\section*{Equivalent oxide thickness and voltage division in a gate stack}

A gate stack of several dielectrics, or of one dielectric whose composition varies with depth, can be reduced to a single length that fixes its capacitance. The same calculation gives the field and the voltage in every part of the stack. It is carried out here first for an arbitrary permittivity profile, then for discrete layers, and finally for a linearly graded film.

\subsection*{Premises and conventions}

The $x$ axis is normal to the layers. The semiconductor surface lies at $x=0$ and the gate surface at $x=T$, so $T$ is the total physical thickness of the dielectrics. The premises are:
\begin{enumerate}
\item All quantities are static and depend on $x$ alone.
\item Each dielectric is linear and isotropic, with a relative permittivity $k(x)$ that is piecewise continuous, independent of the field, and bounded below by a positive number.
\item There is no free or fixed charge inside the dielectrics or at the interfaces between them.
\item There are no dipole layers at any interface, so the electrostatic potential $\phi(x)$ is continuous.
\item The gate is an ideal metal, with zero field inside it.
\end{enumerate}

The voltage across the stack is
\begin{equation}
V_{ox}=\phi(T)-\phi(0).
\label{eq:vox}
\end{equation}
The symbols $E$ and $D$ denote the components of the electric field and of the displacement that point from the gate to the semiconductor, which is the $-x$ direction. Since the field is minus the gradient of the potential, this choice gives
\begin{equation}
E(x)=\frac{d\phi}{dx},\qquad D(x)=\varepsilon_0 k(x)E(x).
\label{eq:conv}
\end{equation}
A positive $V_{ox}$ therefore goes with a positive $E$.

\subsection*{Step 1: the displacement is uniform}

Gauss's law states that the divergence of the displacement equals the density of charge other than polarization charge. With $D$ counted along $-x$, and with premise 3, it reads
\begin{equation}
-\frac{dD}{dx}=0
\label{eq:gauss}
\end{equation}
inside each dielectric. At an interface between two dielectrics, a flat box enclosing the interface contains no such charge either, so $D$ has the same value on both sides. Hence $D$ is one constant throughout $0<x<T$.

The field is not constant where $k$ varies, because
\begin{equation}
E(x)=\frac{D}{\varepsilon_0 k(x)}.
\label{eq:field}
\end{equation}
This variation is produced by polarization charge. The polarization component along the same direction is $P=D-\varepsilon_0E=D(1-1/k)$. The polarization charge density is minus the divergence of the polarization, which for a component counted along $-x$ becomes
\begin{equation}
\rho_b=\frac{dP}{dx}=\frac{D}{k^2}\,\frac{dk}{dx}.
\label{eq:bound}
\end{equation}
Premise 3 does not exclude $\rho_b$, since the permittivity already accounts for it.

\subsection*{Step 2: the voltage across the stack}

Integrating the first relation in (\ref{eq:conv}) from $0$ to $T$, with $\phi$ continuous by premise 4, and inserting (\ref{eq:field}) gives
\begin{equation}
V_{ox}=\int_0^T E(x)\,dx=\frac{D}{\varepsilon_0}\int_0^T\frac{dx}{k(x)}.
\label{eq:voltage}
\end{equation}
The constant $D$ was taken out of the integral. The profile thus enters the voltage through the integral of $1/k$, not through the integral of $k$.

\subsection*{Step 3: definition and value of the EOT}

The equivalent oxide thickness, EOT, is defined as the thickness of a uniform reference oxide that carries the same voltage $V_{ox}$ at the same displacement $D$. The reference oxide is SiO$_2$, to which the convention assigns the relative permittivity $k_{ref}=3.9$. For this uniform layer, (\ref{eq:voltage}) becomes
\begin{equation}
V_{ox}=\frac{D}{\varepsilon_0}\,\frac{\mathrm{EOT}}{k_{ref}}.
\label{eq:ref}
\end{equation}
Equating the right-hand sides of (\ref{eq:voltage}) and (\ref{eq:ref}) and cancelling $D/\varepsilon_0$ yields
\begin{equation}
\mathrm{EOT}=k_{ref}\int_0^T\frac{dx}{k(x)}.
\label{eq:eot}
\end{equation}

The definition also matches capacitances. A flat box enclosing the gate surface has zero displacement on its metal side and the displacement $D$ leaving on its dielectric side. The gate charge per area is therefore $Q_G=D$, and (\ref{eq:ref}) gives the capacitance per area
\begin{equation}
C_{ox}=\frac{Q_G}{V_{ox}}=\frac{\varepsilon_0 k_{ref}}{\mathrm{EOT}}.
\label{eq:cap}
\end{equation}

Solving (\ref{eq:ref}) for $D/\varepsilon_0$ and inserting the result in (\ref{eq:field}) gives the local field:
\begin{equation}
E(x)=\frac{k_{ref}}{k(x)}\,\frac{V_{ox}}{\mathrm{EOT}}.
\label{eq:local}
\end{equation}

\subsection*{Step 4: discrete layers}

Let the stack consist of uniform layers with thicknesses $t_i$ and relative permittivities $k_i$. The integral in (\ref{eq:eot}) splits into one term per layer, and in each term $1/k_i$ is constant:
\begin{equation}
\mathrm{EOT}=k_{ref}\sum_i\frac{t_i}{k_i}.
\label{eq:sum}
\end{equation}
The field in layer $i$ follows from (\ref{eq:local}):
\begin{equation}
E_i=\frac{k_{ref}}{k_i}\,\frac{V_{ox}}{\mathrm{EOT}}.
\label{eq:ei}
\end{equation}
The field is uniform within the layer, so the layer voltage is $V_i=E_it_i$. Dividing by a nonzero $V_{ox}$ and using (\ref{eq:sum}) gives
\begin{equation}
\frac{V_i}{V_{ox}}=\frac{k_{ref}t_i/k_i}{\mathrm{EOT}}
=\frac{t_i/k_i}{\sum_j t_j/k_j}.
\label{eq:division}
\end{equation}
The numerator $k_{ref}t_i/k_i$ is the EOT of layer $i$ by itself. Each layer therefore takes the same fraction of the voltage as it contributes to the EOT. Summing (\ref{eq:division}) over $i$ gives 1, so the layer voltages add up to $V_{ox}$. The order of the layers does not enter.

\subsection*{Step 5: the field in an SiO$_2$ interlayer}

Consider an SiO$_2$ interlayer of thickness $t_{IL}$ with the permittivity $k_{ref}$ of the reference oxide. Setting $k_i=k_{ref}$ in (\ref{eq:ei}) gives
\begin{equation}
E_{IL}=\frac{V_{ox}}{\mathrm{EOT}}.
\label{eq:il}
\end{equation}
The denominator is the EOT of the whole stack, not the thickness of the interlayer.

If one further layer of thickness $t_H$ and permittivity $k_H$ completes the stack, then $\mathrm{EOT}=t_{IL}+k_{ref}t_H/k_H$, and the two fields are
\begin{equation}
E_{IL}=\frac{V_{ox}}{t_{IL}+k_{ref}t_H/k_H},\qquad
E_H=\frac{V_{ox}}{t_H+k_Ht_{IL}/k_{ref}}.
\label{eq:two}
\end{equation}
The second expression is $(k_{ref}/k_H)E_{IL}$ with the fraction cleared. At fixed thicknesses and fixed positive $V_{ox}$, raising $k_H$ reduces the first denominator and increases the second. The interlayer field then rises while the field in the other layer falls.

\subsection*{Step 6: connection with the flat-band voltage}

The voltage divided in (\ref{eq:division}) is $V_{ox}$, not the gate voltage $V_G$. To connect the two, take a uniformly doped semiconductor with bulk potential $\phi_b$ and surface potential $\psi_s=\phi(0)-\phi_b$. Let $W_M$ and $W_S$ be the work functions of the gate and of the neutral semiconductor, and let $q$ be the elementary charge. With electron energies measured from the zero of $-q\phi$, the Fermi level of the gate is $-q\phi(T)-W_M$ and that of the semiconductor bulk is $-q\phi_b-W_S$. The applied voltage is the second level minus the first, divided by $q$:
\begin{equation}
V_G=\phi_{ms}+V_{ox}+\psi_s,\qquad \phi_{ms}=\frac{W_M-W_S}{q}.
\label{eq:loop}
\end{equation}

Add the premise that the interface at $x=0$ carries no charge apart from the space charge of the semiconductor. At flat band, $\psi_s=0$ and the field in the semiconductor vanishes. Continuity of $D$ at $x=0$ then makes $D=0$ in the stack, and (\ref{eq:voltage}) gives $V_{ox}=0$. Hence $V_{FB}=\phi_{ms}$, whatever the thicknesses and permittivities of the charge-free layers.

Away from flat band, let $Q_s$ be the semiconductor charge per area. A box from the neutral bulk to the dielectric side of $x=0$ gives $D=-Q_s$. With (\ref{eq:ref}) and (\ref{eq:loop}),
\begin{equation}
V_G=V_{FB}+\psi_s-\frac{Q_s(\psi_s)\,\mathrm{EOT}}{\varepsilon_0k_{ref}}.
\label{eq:gate}
\end{equation}
Under these premises, two stacks with equal EOT, the same gate metal and the same semiconductor obey the same relation between $V_G$ and $\psi_s$.

\subsection*{Step 7: a linearly graded film}

Let a single film of thickness $t$ fill the stack, so that $T=t$. Its permittivity rises linearly from $k_1$ at the semiconductor to $k_2>k_1$ at the gate:
\begin{equation}
k(x)=k_1+(k_2-k_1)\frac{x}{t}.
\label{eq:grade}
\end{equation}

The layer formula (\ref{eq:sum}) leads to the integral for this film as well. Cut the film into $N$ slabs of thickness $t/N$ and give each slab the permittivity at its midpoint $x_n$. The sum $k_{ref}\sum_n (t/N)/k(x_n)$ is a Riemann sum of the continuous function $k_{ref}/k(x)$, so it converges to (\ref{eq:eot}) as $N\to\infty$.

To evaluate the integral, use $k$ as the variable. From (\ref{eq:grade}), $dx=t\,dk/(k_2-k_1)$, and the limits $x=0$ and $x=t$ become $k_1$ and $k_2$:
\begin{equation}
\mathrm{EOT}=\frac{k_{ref}\,t}{k_2-k_1}\int_{k_1}^{k_2}\frac{dk}{k}
=k_{ref}\,t\,\frac{\ln(k_2/k_1)}{k_2-k_1}.
\label{eq:log}
\end{equation}
As $k_2\to k_1$, the ratio $\ln(k_2/k_1)/(k_2-k_1)$ tends to $1/k_1$, the derivative of $\ln k$ at $k_1$. The result then becomes $k_{ref}t/k_1$, as (\ref{eq:sum}) requires for a uniform film.

A uniform film of the same thickness and the same EOT has the permittivity
\begin{equation}
k_{eff}=\frac{k_{ref}\,t}{\mathrm{EOT}}=\frac{k_2-k_1}{\ln(k_2/k_1)}.
\label{eq:keff}
\end{equation}
This is smaller than the arithmetic mean $(k_1+k_2)/2$. The Cauchy--Schwarz inequality, applied to $\sqrt{k}$ and $1/\sqrt{k}$, gives
\begin{equation}
\int_0^t k\,dx\int_0^t\frac{dx}{k}\;>\;t^2,
\label{eq:cs}
\end{equation}
with strict inequality because $k$ is not constant. The first integral is $t(k_1+k_2)/2$ and the second is $t/k_{eff}$, which proves the statement. Inserting the arithmetic mean in the formula for a uniform film therefore underestimates the EOT.

The voltage between the semiconductor surface and depth $x$ is the integral of (\ref{eq:local}) from $0$ to $x$. The same substitution gives
\begin{equation}
\frac{\phi(x)-\phi(0)}{V_{ox}}=\frac{\ln[k(x)/k_1]}{\ln(k_2/k_1)}.
\label{eq:profile}
\end{equation}
Half of the voltage has been dropped where $k(x_h)=\sqrt{k_1k_2}$. Inserting this in (\ref{eq:grade}) and cancelling the factor $\sqrt{k_2}-\sqrt{k_1}$ gives
\begin{equation}
\frac{x_h}{t}=\frac{\sqrt{k_1k_2}-k_1}{k_2-k_1}=\frac{\sqrt{k_1}}{\sqrt{k_1}+\sqrt{k_2}}.
\label{eq:half}
\end{equation}
Since $k_2>k_1$, this point lies closer to the semiconductor than to the gate.

\subsection*{Numerical illustration: a graded SiON film}

Take a model silicon oxynitride film with an assumed linear grade from $k_1=3.9$ at the semiconductor to $k_2=7.5$ at the gate, and an assumed thickness $t=2$~nm. The voltage across the film is set to $V_{ox}=1$~V. Equation (\ref{eq:log}) gives
\begin{equation}
\mathrm{EOT}=3.9\times 2\,\mathrm{nm}\times
\frac{\ln(7.5/3.9)}{7.5-3.9}=1.42\,\mathrm{nm}.
\label{eq:num}
\end{equation}
By (\ref{eq:cap}), the capacitance per area is 0.0244~F/m$^2$.

The effective permittivity from (\ref{eq:keff}) is 5.51, against an arithmetic mean of 5.70. Using the arithmetic mean would give an EOT of 1.37~nm, which is too small by a fraction 0.0342 of the correct value for this model.

The EOT obtained from the arithmetic mean falls further below the exact value as the permittivity at the gate side rises, although both decrease. The curves show the two results against $k_2$, with $k_1=3.9$, $k_{ref}=3.9$ and $t=2$~nm held fixed.

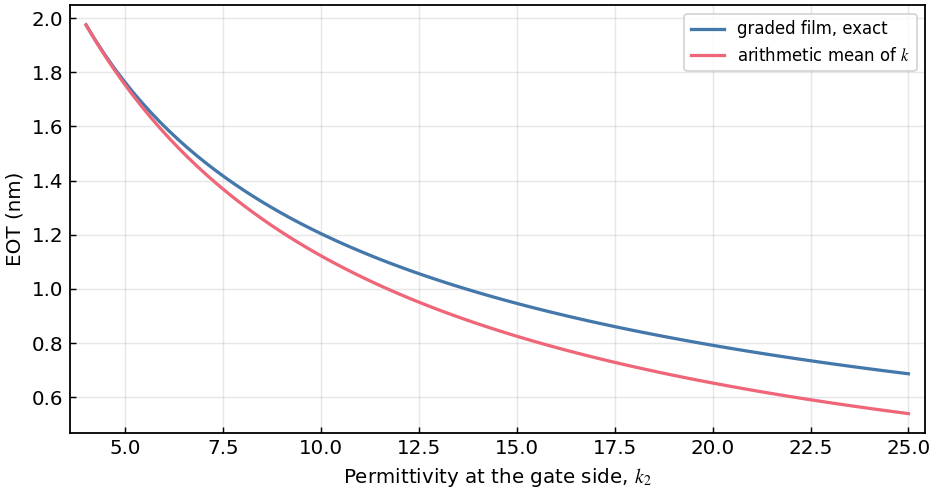

At the semiconductor side the film has $k_1=k_{ref}$, so the field there is $V_{ox}/\mathrm{EOT}=0.706$~V/nm, as in an SiO$_2$ interlayer. At the gate side, (\ref{eq:local}) gives 0.367~V/nm. Half of the voltage is dropped within $x_h=0.838$~nm of the semiconductor, by (\ref{eq:half}). The half of the film thickness next to the semiconductor carries, by (\ref{eq:profile}), a fraction 0.580 of the voltage, and the half next to the gate carries the remaining 0.420.